# The Lee–Yang circle theorem and the magnetisation from the density of zeros

## Premises

Take $N\ge2$ spins $s_i=\pm1$ with energy

$$H=-\sum_{i<j}J_{ij}s_is_j-\sum_i h_is_i .$$

The fields $h_i$ have the dimension of energy, $\beta=1/k_BT$, and $Z=\sum_{\{s\}}e^{-\beta H}$.

- **P1.** The temperature is positive, and every coupling $J_{ij}=J_{ji}$ is finite and satisfies $J_{ij}\ge0$.
- **P2.** In a uniform real field $h$, the free energy per spin $f_N=-(k_BT/N)\ln Z$ has a finite limit $f$ as $N\to\infty$. The sum $N^{-1}\sum_{i<j}J_{ij}$ has a finite limit $e_0$.

Steps 1 to 4 use P1. The later steps use both.

## Step 1. Turn the partition function into a polynomial

Define

$$z_i=e^{-2\beta h_i},\qquad a_{ij}=e^{-2\beta J_{ij}},\qquad 0<a_{ij}\le1 .$$

> **Predict.** Start with all spins up and reverse those in a set $X$. By what factor does the Boltzmann weight change?

Each reversed spin costs $2h_i$, and each bond between $X$ and its complement costs $2J_{ij}$. Summing over all sets gives

$$Z=\exp\Big(\beta\sum_{i<j}J_{ij}+\beta\sum_ih_i\Big)P,\qquad P=\sum_X\ \prod_{i\in X}z_i\prod_{i\in X,\ j\notin X}a_{ij}. \tag{1}$$

The exponential does not vanish for any complex fields, so the zeros of $Z$ are those of $P$.

Call a polynomial **disc-free** if it has degree at most one in each variable and is nonzero whenever all its variables lie in the open unit disc. The aim is to show that $P$ is disc-free.

## Step 2. Treat one bond

For two spins, (1) gives

$$P=1+a(z_1+z_2)+z_1z_2=(1+az_1)+z_2(a+z_1).$$

> **Predict.** Which bracket has the larger modulus when $|z_1|<1$, and where does the sign of $J$ enter?

Expanding both squared moduli cancels the cross terms:

$$|1+az_1|^2-|a+z_1|^2=(1-a^2)(1-|z_1|^2)\ge0 . \tag{2}$$

The inequality uses $a\le1$, that is, $J\ge0$. Since $1+az_1\ne0$ and $|z_2|<1$, it follows that $|z_2(a+z_1)|<|1+az_1|$. The two terms cannot cancel, so the bond polynomial is disc-free.

## Step 3. Merge two variables

Single out two variables $u,v$ of a disc-free polynomial. The **Asano contraction** replaces them by one new variable $w$:

$$A+Bu+Cv+Duv\ \longrightarrow\ A+Dw . \tag{3}$$

The coefficients depend on the remaining variables, which we fix anywhere in the open unit disc.

> **Predict.** Set $u=v$. What does the product of the roots say about $A$ and $D$?

Setting $u=v=0$ shows that $A\ne0$. If $D=0$, the contracted polynomial equals $A$ and does not vanish. If $D\ne0$, the quadratic $A+(B+C)u+Du^2$ has no root in the open disc, so both roots have modulus at least 1. Their product is $A/D$, which gives $|A|\ge|D|$. Hence $A+Dw\ne0$ for $|w|<1$: **contraction preserves the disc-free property.**

## Step 4. Assemble the system

Give every pair $i<j$ its own two variables, one a copy of $z_i$ and one a copy of $z_j$, and multiply all the bond polynomials. The factors share no variables and each is disc-free, so the product is disc-free. Each of its terms assigns "up" or "down" independently to every copy.

> **Predict.** Which terms survive when two copies of the same site are contracted?

In (3), $A$ collects the terms with both copies up and $D$ those with both down. The terms in which they disagree are dropped. Contract repeatedly until each site has one variable. What remains is one term per spin configuration, with $z_i$ for each down spin and $a_{ij}$ for each antiparallel pair. This is $P$, which is therefore disc-free.

Now set all $z_i=z=e^{-2\beta h}$. The polynomial $P(z)$ has degree $N$ and no zero with $|z|<1$.

> **Predict.** Which symmetry excludes zeros with $|z|>1$?

Replacing $X$ by its complement leaves the bond factors in (1) unchanged, so

$$P(z)=z^NP(1/z). \tag{4}$$

A zero outside the unit circle would imply one inside. This proves the **Lee–Yang circle theorem: under P1, all zeros of $P(z)$ lie on $|z|=1$.** In terms of the field, they lie on $\operatorname{Re}h=0$.

## Step 5. Take the thermodynamic limit

Write the zeros as $e^{i\theta_k}$ with $-\pi<\theta_k\le\pi$. Since $P(0)=1$, we have $P=\prod_k(1-ze^{-i\theta_k})$. For $|z|<1$ define the analytic function

$$\varphi_N(z)=\frac1N\sum_k\ln(1-ze^{-i\theta_k})=-\sum_{l=1}^\infty\frac{z^l}{l}\Big(\frac1N\sum_ke^{-il\theta_k}\Big). \tag{5}$$

> **Predict.** Can a singularity develop inside the disc as $N\to\infty$?

The bracket in (5) has modulus at most 1, so $|\varphi_N|\le-\ln(1-|z|)$ for every $N$. By (1) and P2, $\varphi_N$ converges on the real interval $0<z<1$. Vitali's theorem states that a locally bounded sequence of analytic functions on a domain, convergent on a set with an accumulation point in that domain, converges locally uniformly to an analytic function. The limit $\varphi$ is thus analytic in the disc, and

$$f=-e_0-h-k_BT\,\varphi(z) \tag{6}$$

is analytic for $\operatorname{Re}h>0$. Spin reversal gives $f(-h)=f(h)$, so **$f$ is analytic for $\operatorname{Re}h\ne0$**. No phase transition occurs at nonzero real field.

The Taylor coefficients in (5) converge too, and they are, up to the factors $-1/l$, the Fourier coefficients of the distribution of zeros. Trigonometric polynomials approximate every continuous function on the circle uniformly, so this distribution converges weakly to a probability measure. We write it as $g(\theta)\,d\theta$, with $g$ understood in general as a distribution:

$$\varphi(z)=\int_{-\pi}^{\pi}g(\theta)\ln(1-ze^{-i\theta})\,d\theta,\qquad\int_{-\pi}^{\pi}g(\theta)\,d\theta=1 . \tag{7}$$

The density of zeros $g$ is even, because $P$ has real coefficients.

## Step 6. Obtain the magnetisation

The magnetisation per spin is $m=-\partial f/\partial h$. With $dz/dh=-2\beta z$, equations (6) and (7) give

$$m=1-2z\varphi'(z)=\int_{-\pi}^{\pi}g(\theta)\,\frac{e^{i\theta}+z}{e^{i\theta}-z}\,d\theta . \tag{8}$$

> **Predict.** What remains for real $z$ when $\theta$ and $-\theta$ are paired?

The imaginary part of the fraction is odd in $\theta$ and cancels. For $h>0$ the real part leaves

$$\boxed{m=\int_{-\pi}^{\pi}g(\theta)K_z(\theta)\,d\theta,\qquad K_z(\theta)=\frac{1-z^2}{1-2z\cos\theta+z^2}} \tag{9}$$

The function $K_z$ is the Poisson kernel. For complex $z=re^{i\psi}$, the real part of (8) is likewise the integral of $g(\theta)K_r(\theta-\psi)$. The inversion theorem for Poisson integrals then applies: on any open arc to which $\operatorname{Re}m$ extends continuously, $g$ is a continuous function given by

$$2\pi g(\psi)=\lim_{r\to1^-}\operatorname{Re}m(re^{i\psi}). \tag{10}$$

## Step 7. Let the field go to zero

Add the premise that $g$ is a continuous function near $\theta=0$.

> **Predict.** The numerator of $K_z$ vanishes as $z\to1$. Must $m$ vanish too?

The kernel is positive, and its expansion $K_z=1+2\sum_{l\ge1}z^l\cos l\theta$ shows that its integral is $2\pi$ for every $0<z<1$. For $|\theta|\ge\eta>0$ its denominator is at least $2z(1-\cos\eta)$, so there it tends uniformly to zero. The whole weight collects at $\theta=0$, and the spontaneous magnetisation is

$$\boxed{m_0=\lim_{h\to0^+}m=2\pi g(0)} \tag{11}$$

Since $m$ is odd in $h$, it jumps by $4\pi g(0)$ at $h=0$. If $g(0)>0$, the transition is of first order.

## Step 8. Follow the critical isotherm

At the critical temperature $T_c$, take as a premise that $g(\theta)\simeq G|\theta|^\sigma$ as $\theta\to0$, with $G>0$ and $0<\sigma<1$. The exponent $\delta$ is defined by $m\propto h^{1/\delta}$ as $h\to0^+$.

> **Predict.** With $x=2\beta h$, the kernel has a width of order $x$. Which power of $x$ does it pick out of $g$?

Substituting $z=e^{-x}$ gives

$$K_z(\theta)=\frac{\sinh x}{\cosh x-\cos\theta}.$$

Angles outside a fixed neighbourhood of zero contribute $O(x)$ to (9), which vanishes faster than $x^\sigma$. Inside it, put $\theta=xt$, so that $xK_z\to2/(1+t^2)$. The bound $\cosh x-\cos\theta\ge2(x^2+\theta^2)/\pi^2$ for $|\theta|\le\pi$ permits dominated convergence. Using $\int_0^\infty t^\sigma(1+t^2)^{-1}dt=\pi/[2\cos(\pi\sigma/2)]$, we find

$$m\simeq Gx^\sigma\int_{-\infty}^{\infty}\frac{2|t|^\sigma}{1+t^2}\,dt=\frac{2\pi G}{\cos(\pi\sigma/2)}\,(2\beta h)^\sigma . \tag{12}$$

Hence $\sigma=1/\delta$, and

$$\boxed{g(\theta)\propto|\theta|^{1/\delta}\quad\text{at }T=T_c}$$

## Step 9. Translate to a lattice gas

Divide a volume into $N$ cells of volume $v_0$, each empty or holding one molecule. A pair of occupied cells has energy $-\varepsilon_{ij}$, with $\varepsilon_{ij}\ge0$, and every cell has the same total attraction $W=\sum_{j\ne i}\varepsilon_{ij}$. Each molecule carries the dimensionless fugacity $y$ in the grand partition function $\Xi$.

> **Predict.** Identify the occupied cells with the set $X$ of down spins. On what circle do the fugacity zeros lie?

Summing the attraction over the $|X|$ occupied cells counts each occupied pair twice and each occupied–empty pair once:

$$W|X|=2\sum_{i<j\ \text{in }X}\varepsilon_{ij}+\sum_{i\in X,\ j\notin X}\varepsilon_{ij}.$$

The weight of $X$ is therefore $(ye^{\beta W/2})^{|X|}\prod_{i\in X,\,j\notin X}e^{-\beta\varepsilon_{ij}/2}$. Comparison with (1) gives

$$\Xi=P(z),\qquad J_{ij}=\frac{\varepsilon_{ij}}4,\qquad z=\frac y{y_0},\qquad y_0=e^{-\beta W/2}. \tag{13}$$

The zeros lie on $|y|=y_0$, and under P2 the pressure $k_BT\varphi/v_0$, continued to $z>1$ by (4), is analytic at every positive $y\ne y_0$. The occupied fraction is $\rho=(1-m)/2$. If $g(0)>0$, equation (11) gives liquid and vapour coexisting at $y=y_0$ with

$$\rho_{\rm l}=\tfrac12+\pi g(0),\qquad\rho_{\rm v}=\tfrac12-\pi g(0). \tag{14}$$

## Numerical illustration: a model of CO₂ on its liquid–vapour line

Model the process gas CO₂ by assuming equal attraction between all pairs of cells, $\varepsilon_{ij}=W/(N-1)$. Assume $W/k_B$ = 1200 K and $v_0$ = 0.05 nm³, and take a molecular mass of 44 amu and $T$ = 240 K. The results are those of this model, not of real CO₂.

Grouping the configurations by the number $n$ of molecules gives

$$P(z)=\sum_{n=0}^Nw_nz^n,\qquad w_n=\binom Nn\exp\Big[-\frac{\beta W\,n(N-n)}{2(N-1)}\Big].$$

For positive $z$ this sum lies between its largest term and $N+1$ times that term. Stirling's formula therefore gives

$$\varphi=\max_\rho\Big[-\rho\ln\rho-(1-\rho)\ln(1-\rho)-\tfrac12\beta W\rho(1-\rho)-x\rho\Big],$$

which verifies P2, with $e_0=W/8$. For $x>0$ the maximum has $m=1-2\rho>0$ and satisfies

$$\operatorname{artanh}m=\frac{T_c}{T}\,m+\frac x2,\qquad k_BT_c=\frac W4 . \tag{15}$$

Thus $T_c$ = 300 K. At $T_c$, equation (15) yields a series in $x^{1/3}$ beginning with $m\simeq(3x/2)^{1/3}$, so $\delta=3$. Putting $x=-i\theta$ in (10) gives $2\pi g\simeq\cos(\pi/6)\,(3|\theta|/2)^{1/3}$, in agreement with (12).

Below $T_c$, the convexity of $\operatorname{artanh}m$ for $m>0$ gives one positive, simple root $m_0$ at $x=0$. By the implicit function theorem, this branch continues analytically through $x=0$. Equation (10) then supplies the continuity of $g$ required in Step 7.

The density of zeros $g(\theta)$, obtained from (10) by continuing (15) to $x=-i\theta$, is plotted at 240 K, at $T_c$ = 300 K and at 400 K, with $W/k_B$ = 1200 K held fixed. Above $T_c$ a gap separates the zeros from the positive real axis, and at $T_c$ it has closed, with $g\simeq G|\theta|^{1/3}$ at small angles. Below $T_c$ the density stays finite at $\theta=0$, where its value $m_0/2\pi$ fixes the spontaneous magnetisation.

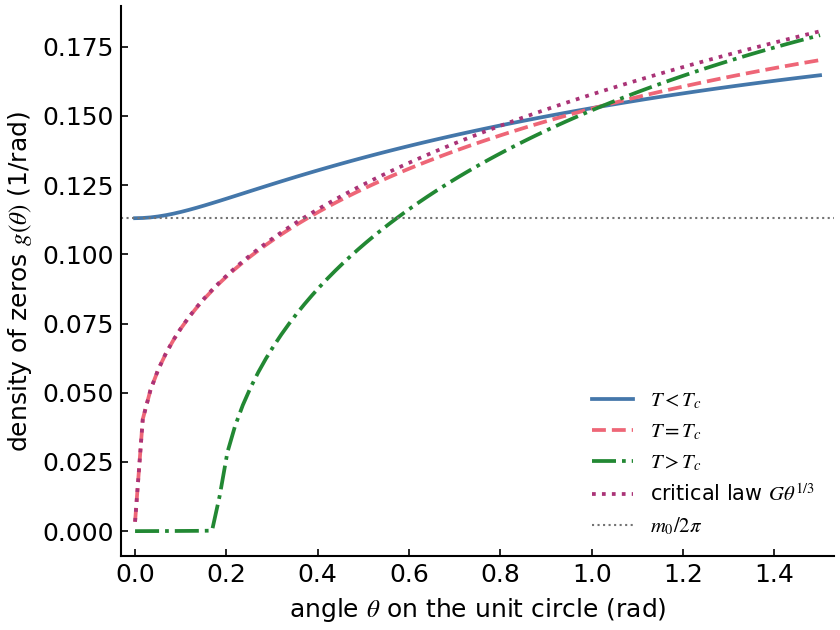

> **Predict.** How can the two zeros nearest to $z=1$ reveal the density jump in a finite system?

On the circle, the symmetry $w_n=w_{N-n}$ reduces $P=0$ to

$$\sum_{n=0}^Nw_n\cos\big[(n-N/2)\theta\big]=0 . \tag{16}$$

The left side decreases on $0<\theta<2\pi/N$, so a root there is the smallest positive one, $\theta_1$. The neighbouring zeros $\pm\theta_1$ are $2\theta_1$ apart, which gives the estimate $1/(2N\theta_1)$ for $g(0)$ and

$$\Delta_N=\frac{\pi}{N\theta_1}$$

for the jump $\rho_{\rm l}-\rho_{\rm v}$. As $N\to\infty$ the weights concentrate at $n/N=(1\pm m_0)/2$. At fixed $N\theta$, the sum in (16) divided by $P(1)$ then tends to $\cos(m_0N\theta/2)$, so $\Delta_N\to m_0$.

At 240 K the fugacity zeros lie on a circle of radius $y_0$ = 0.0821. Solving (16) gives:

| $N$ | $\theta_1$ (rad) | $\Delta_N$ |
|---|---|---|
| 50 | 0.0947 | 0.663 |
| 100 | 0.0460 | 0.683 |
| 200 | 0.0225 | 0.699 |

These three estimates rise towards the root of (15) at $x=0$, which is $m_0$ = 0.710. The limiting density of zeros on the positive real axis is therefore $g(0)$ = 0.113 per radian, and (14) gives $\rho_{\rm l}$ = 0.855 and $\rho_{\rm v}$ = 0.145. Multiplying by the molecular mass and dividing by $v_0$, the model's liquid at 1.25 g/cm³ coexists with its vapour at 0.212 g/cm³.